# Valence-band electron tunnelling into a metal gate

## Problem

An n-channel silicon transistor has a metal gate with effective work function $W_{\rm eff}$ = 4.2 eV on an SiO₂ layer of thickness $d$ = 1.5 nm. Source, drain and body are grounded. The gate is positive, and the oxide voltage $V_{\rm ox}$ is the electrostatic potential at the gate side of the oxide minus that at the silicon side.

| Quantity | Value | Origin |
|---|---|---|
| silicon band gap $E_g$ | 1.12 eV | compiled value at 300 K, Wing 2021 |
| silicon electron affinity $\chi$ | 4.0 eV | assumed |
| oxide electron affinity $\chi_{\rm ox}$ | 1.0 eV | assumed |
| valence-band mass $m_v$ | 0.5 $m_e$ | assumed |
| tunnelling mass in the oxide $m_{\rm ox}$ | 0.5 $m_e$ | assumed |
| gate Fermi energy above its band bottom $E_{F,g}$ | 5.0 eV | assumed |
| gate electron mass $m_g$ | 1.0 $m_e$ | assumed |
| silicon Fermi level above the surface valence edge, $u$ | 1.3 eV | assumed, held fixed |
| oxide voltage at the operating point | 1.2 V | given |
| current density limit $J_{\rm lim}$ | 0.1 A/cm² | given |

**Model.** The oxide contains no charge, so its potential is linear. The valence band is a single isotropic parabolic band with twofold spin degeneracy. Tunnelling conserves the energy and the wave vector parallel to the interfaces. All occupations are those of zero temperature; the tabulated gap serves as a fixed parameter. The transmission probability has one constant value $T_0$. Here $q>0$ is the elementary charge, and $J$ is the magnitude of the current density.

**(a)** Derive the oxide voltage at which valence electrons begin to reach empty gate states. Evaluate it and the corresponding oxide field. [4 marks]

**(b)** Express the threshold as a gate voltage, and find the gate voltage at the operating point. [3 marks]

**(c)** Derive the current density above threshold. State the condition on the gate Fermi energy. [6 marks]

**(d)** Calculate $T_0$ in the Wentzel–Kramers–Brillouin (WKB) approximation with unit prefactor, for normal incidence at the silicon valence edge and with the oxide voltage at threshold. [3 marks]

**(e)** Evaluate $J$ and $dJ/dV_{\rm ox}$ at the operating point. [2 marks]

**(f)** Find the oxide voltage at which $J=J_{\rm lim}$. [2 marks]

## Solution

### (a) Threshold

Define a local reference level $E_0$ in the oxide, lying $\chi_{\rm ox}$ above the oxide conduction edge. The affinity $\chi$ and the effective work function $W_{\rm eff}$ are measured from this level at their respective interfaces, so they include the interface dipoles.

Set $E_0=0$ at the silicon side. The silicon valence edge at the surface is then

$$E_v=-\chi-E_g .$$

The potential at the gate side is higher by $V_{\rm ox}$. The electron charge is $-q$, so the reference level there is lower by $qV_{\rm ox}$, and the gate Fermi level is

$$E_{F,m}=-qV_{\rm ox}-W_{\rm eff}.$$

At zero temperature the empty gate states lie above $E_{F,m}$. A valence electron can enter one at equal energy if $E_v>E_{F,m}$. The excess energy is therefore

$$D=E_v-E_{F,m}=qV_{\rm ox}-(\chi+E_g-W_{\rm eff}),$$

and the threshold condition $D=0$ gives

$$qV_{\rm th}=\chi+E_g-W_{\rm eff}.$$

Numerically,

$qV_{\rm th}$ = 4.0 eV + 1.12 eV − 4.2 eV = 0.920 eV,

so $V_{\rm th}$ = 0.920 V. The magnitude of the oxide field at threshold is

$V_{\rm th}/d$ = 0.920 V / 1.5 nm = 6.13 MV/cm.

### (b) Gate voltage

The gate voltage is the difference between the Fermi levels of silicon and gate, divided by $q$. The silicon Fermi level is $E_v+u$. Hence

$$qV_G=(E_v+u)-E_{F,m}=D+u .$$

At threshold $D=0$, so $V_{G,{\rm th}}=u/q$ = 1.30 V. At a given $u$, the work function and the affinity cancel from this form of the threshold. They determine how much of the gate voltage falls across the oxide.

At the operating point,

$D$ = 1.2 eV − 0.920 eV = 0.280 eV,

$qV_G$ = 0.280 eV + 1.3 eV = 1.58 eV,

and therefore $V_G$ = 1.58 V. Since $D>0$, the tunnelling channel is open.

### (c) Onset law

**Energy window.** Let $\varepsilon$ be the depth of a valence state below the surface valence edge:

$$E=E_v-\varepsilon,\qquad \varepsilon=\frac{\hbar^2k^2}{2m_v}.$$

Since $u>0$, the silicon Fermi level lies above the surface valence edge, and these states are filled. The gate states at the same energy are empty when $E>E_{F,m}$, which means $0<\varepsilon<D$. In this window electrons flow from silicon to gate, with no reverse flow. For $\varepsilon>D$ the states on both sides are filled, and the Pauli principle blocks transfer.

**Flux.** The group velocity is $\mathbf v=-\hbar\mathbf k/m_v$. With $\theta$ the angle between $\mathbf v$ and the direction towards the gate, half of the states have $0\le\theta<\pi/2$ and approach the oxide. Their normal velocity is $v_z=\hbar k\cos\theta/m_v$. Including spin, the density of states in wave-vector space is $2/(2\pi)^3$ per unit volume, so

$$J=qT_0\,\frac{2}{(2\pi)^3}\int_0^{k_D}2\pi k^2\,dk\int_0^1\frac{\hbar k\mu}{m_v}\,d\mu,
\qquad k_D=\frac{\sqrt{2m_vD}}{\hbar},$$

where $\mu=\cos\theta$. The angular integral of $\mu$ is $1/2$, and the radial integral of $k^3$ is $k_D^4/4$. This gives

$$J=qT_0\,\frac{\hbar k_D^4}{16\pi^2m_v}.$$

Inserting $k_D^4=4m_v^2D^2/\hbar^4$,

$$\boxed{J=\frac{q\,m_vT_0}{4\pi^2\hbar^3}\,D^2\quad(D>0),\qquad J=0\quad(D\le0)}$$

**Check by counting modes.** At depth $\varepsilon$ the allowed parallel wave vectors fill a disc of radius $\sqrt{2m_v\varepsilon}/\hbar$. With spin, the number of modes per unit area is

$$N(\varepsilon)=\frac{2}{(2\pi)^2}\,\pi\,\frac{2m_v\varepsilon}{\hbar^2}=\frac{m_v\varepsilon}{\pi\hbar^2}.$$

Each filled mode carries the particle flux $d\varepsilon/(2\pi\hbar)$ towards the oxide in an energy interval $d\varepsilon$. Thus

$$J=\frac{qT_0}{2\pi\hbar}\int_0^D\frac{m_v\varepsilon}{\pi\hbar^2}\,d\varepsilon
=\frac{q\,m_vT_0}{4\pi^2\hbar^3}D^2,$$

in agreement with the first calculation.

**Condition on the gate.** An electron from depth $\varepsilon$ arrives with energy $E_{F,g}+D-\varepsilon$ above the gate band bottom. Its parallel wave vector $k_\parallel$ is conserved and satisfies $\hbar^2k_\parallel^2/2m_v\le\varepsilon$. In the gate, the parallel motion therefore takes up at most $(m_v/m_g)\varepsilon$. A propagating gate state exists for every electron in the window if

$$\frac{m_v}{m_g}\varepsilon<E_{F,g}+D-\varepsilon\quad\text{for all }0<\varepsilon<D .$$

The left side grows with $\varepsilon$ and the right side falls, so the condition is secured by its value at $\varepsilon=D$:

$$E_{F,g}>\frac{m_v}{m_g}D .$$

Here the right side is (0.5/1.0) × 0.280 eV = 0.140 eV, below $E_{F,g}$ = 5.0 eV. The full window contributes.

### (d) Transmission

For an electron at the surface valence edge, the barrier height at the silicon side is

$$\phi_s=\chi+E_g-\chi_{\rm ox},$$

which equals 4.12 eV. At threshold $E_v=E_{F,m}$, so the barrier height at the gate side is

$$\phi_g=W_{\rm eff}-\chi_{\rm ox},$$

which equals 3.20 eV. Between the interfaces the barrier falls linearly,

$$\phi(x)=\phi_s-(\phi_s-\phi_g)\frac{x}{d}.$$

The WKB transmission at normal incidence is $T_0=e^{-S}$, with

$$S=\frac{2}{\hbar}\int_0^d\sqrt{2m_{\rm ox}\phi(x)}\,dx
=\frac{4d\sqrt{2m_{\rm ox}}}{3\hbar}\,
\frac{\phi_s^{3/2}-\phi_g^{3/2}}{\phi_s-\phi_g}.$$

The second form follows from the substitution $dx=-d\,d\phi/(\phi_s-\phi_g)$. In $S$ the units cancel: $\sqrt{m_{\rm ox}\phi}$ is a momentum, and momentum times length has the unit of $\hbar$. With $d$ = 1.5 nm and $m_{\rm ox}$ = 0.5 $m_e$,

$S$ = 20.78, and $T_0$ = 9.47 × 10⁻¹⁰.

The model keeps this value for all energies and angles in the window, and for all oxide voltages in parts (e) and (f).

### (e) Current density and slope

Write $J=CT_0D^2$, where

$$C=\frac{q\,m_v}{4\pi^2\hbar^3}.$$

The unit of $CD^2$ is C kg J²/(J³ s³) = C/(m² s) = A/m², as required. For the assumed valence mass,

$C$ = 4.05 × 10⁹ A/(cm² eV²).

The current density at the operating point is therefore

$J$ = (4.05 × 10⁹ A/(cm² eV²)) × (9.47 × 10⁻¹⁰) × (0.280 eV)² = 0.300 A/cm².

Electrons move from silicon to gate, so the conventional current flows from gate to silicon.

Since $dD/dV_{\rm ox}=q$, the slope is

$$\frac{dJ}{dV_{\rm ox}}=2qCT_0D=\frac{2qJ}{D}.$$

Its value is 2 × (0.300 A/cm²) / (0.280 V) = 2.15 A/(cm² V).

### (f) Oxide voltage at the current limit

Solving the onset law for its positive root gives

$$D_{\rm lim}=\sqrt{\frac{J_{\rm lim}}{CT_0}}
=\sqrt{\frac{4\pi^2\hbar^3J_{\rm lim}}{q\,m_vT_0}} .$$

With $J_{\rm lim}$ = 0.1 A/cm², this is $D_{\rm lim}$ = 0.162 eV. The oxide voltage follows from

$$V_{\rm ox,lim}=V_{\rm th}+\frac{D_{\rm lim}}{q}.$$

Hence

$V_{\rm ox,lim}$ = 0.920 V + 0.162 V = 1.08 V.

This lies below the operating voltage of 1.2 V. To meet the limit in this model, the oxide voltage must be lowered by at least 0.118 V.

The current density leaves zero with a horizontal tangent at $V_{\rm th}$ and then steepens, crossing $J_{\rm lim}$ at $V_{\rm ox,lim}$ = 1.08 V. The figure shows $J$ against $V_{\rm ox}$ from the onset law, with $W_{\rm eff}$ = 4.2 eV, $d$ = 1.5 nm and $T_0$ = 9.47 × 10⁻¹⁰ held fixed.

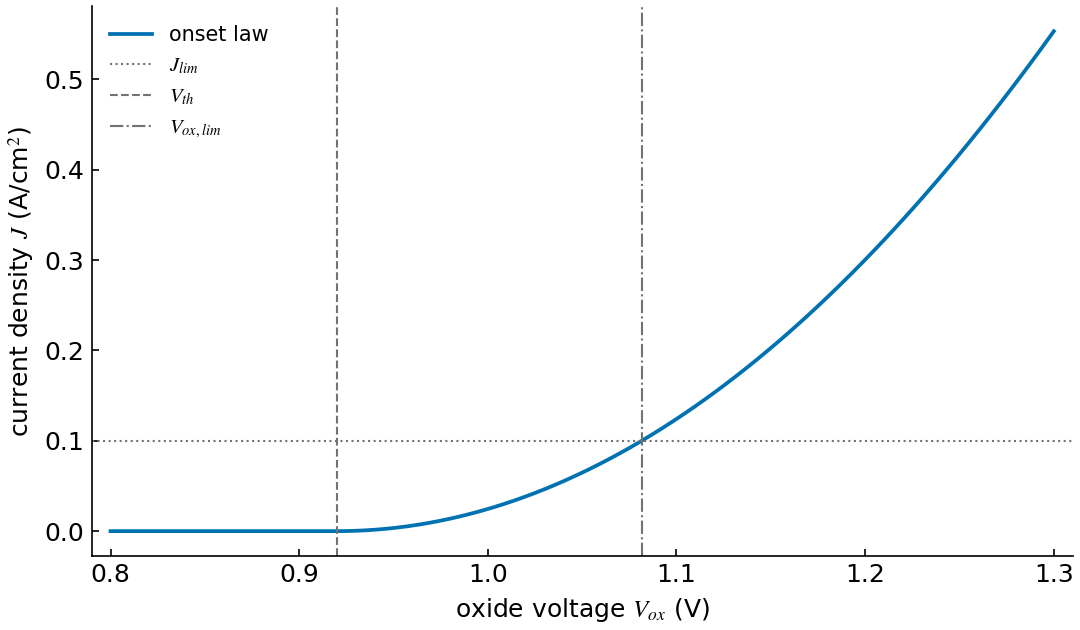

